# Finding the eclipsed-stacking energy from a domain wall

In a parallel MoS₂ bilayer, a shear wall joins two degenerate stackings. Its path crosses the barrier between them, whose height is set by the energy $w$ of the eclipsed stacking above those two. The curves come from a continuum model with rough elastic constants; the dots come from the same model, with $w$ withheld.

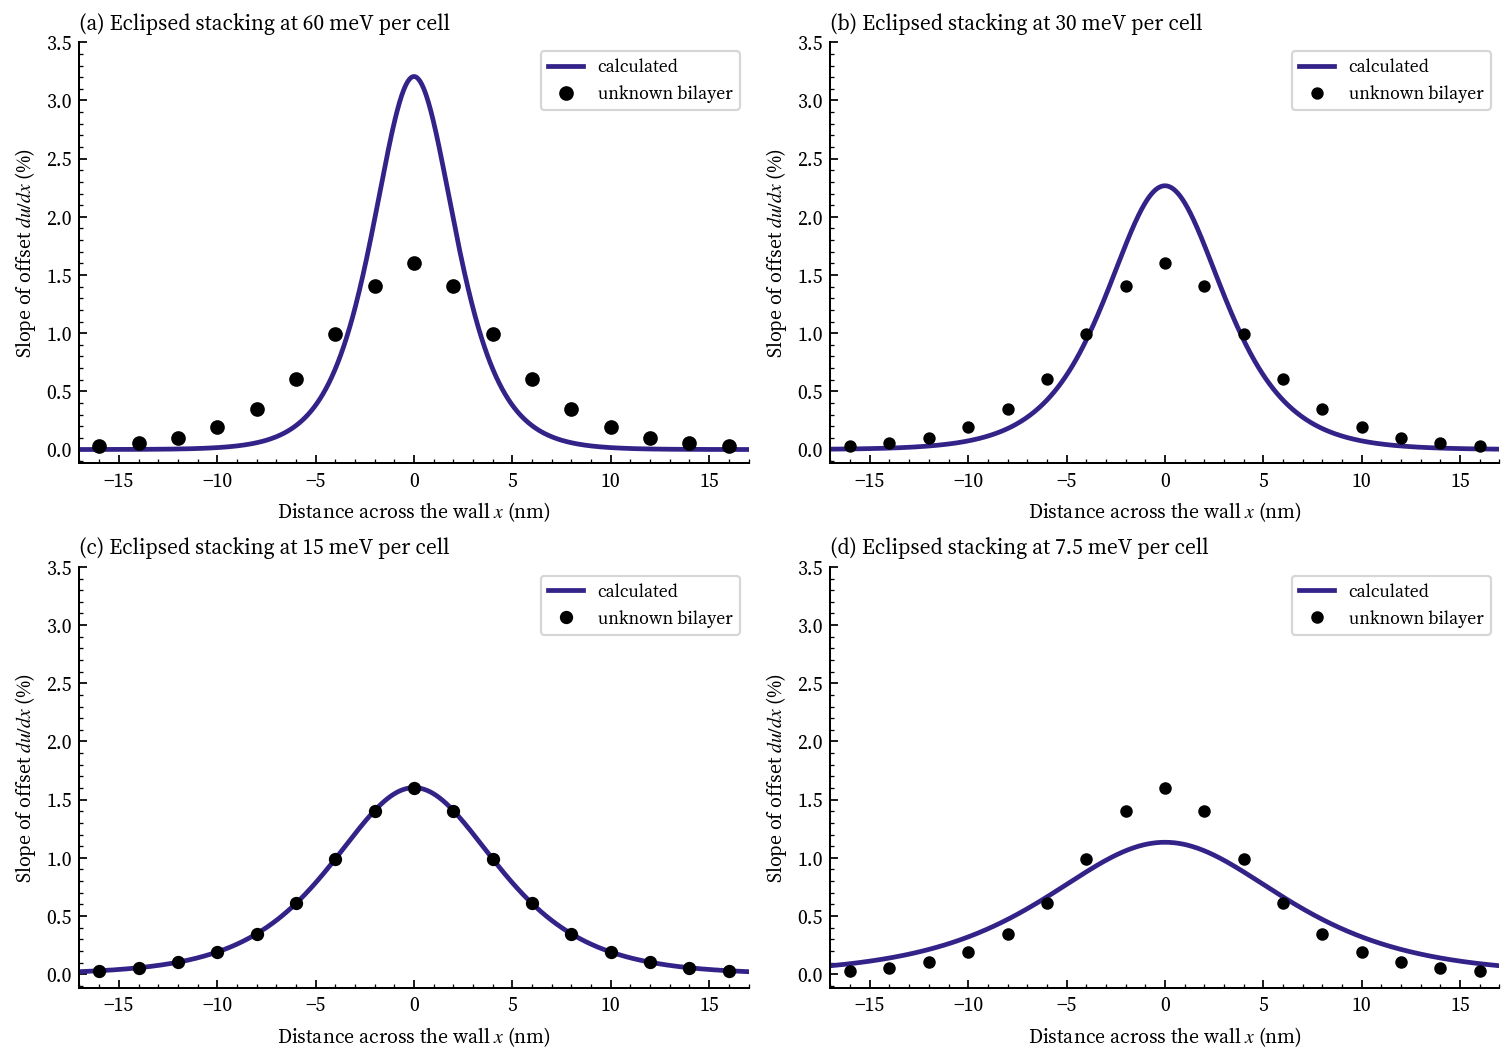

1. **Start with the tails.** Both sides settle into fixed stackings, so the area under every profile is the same offset jump, $a/\sqrt3 = 0.18$ nm for lattice constant $a = 0.316$ nm. A taller wall must be narrower.

2. **Compare (b) with (d).** The curve passes from above the dots to below them at the centre, and the reverse happens in the tails. The hidden energy is therefore bracketed by these two panels.

3. **Return to (a), at $x=0$.** Elastic and stacking energy densities balance in the wall, so the peak slope scales as $\sqrt{w}$. Divide the top dot's height by the curve's, square the ratio and multiply by 60 meV.

4. **Test that energy in its own panel.** One number now has to reproduce shoulders and tails as well as the summit.

5. **Ask what was fixed.** The profile depends only on $w/K$, where $K$ is the wall's shear stiffness, here 150 eV/nm². Doubling $K$ would double the inferred energy.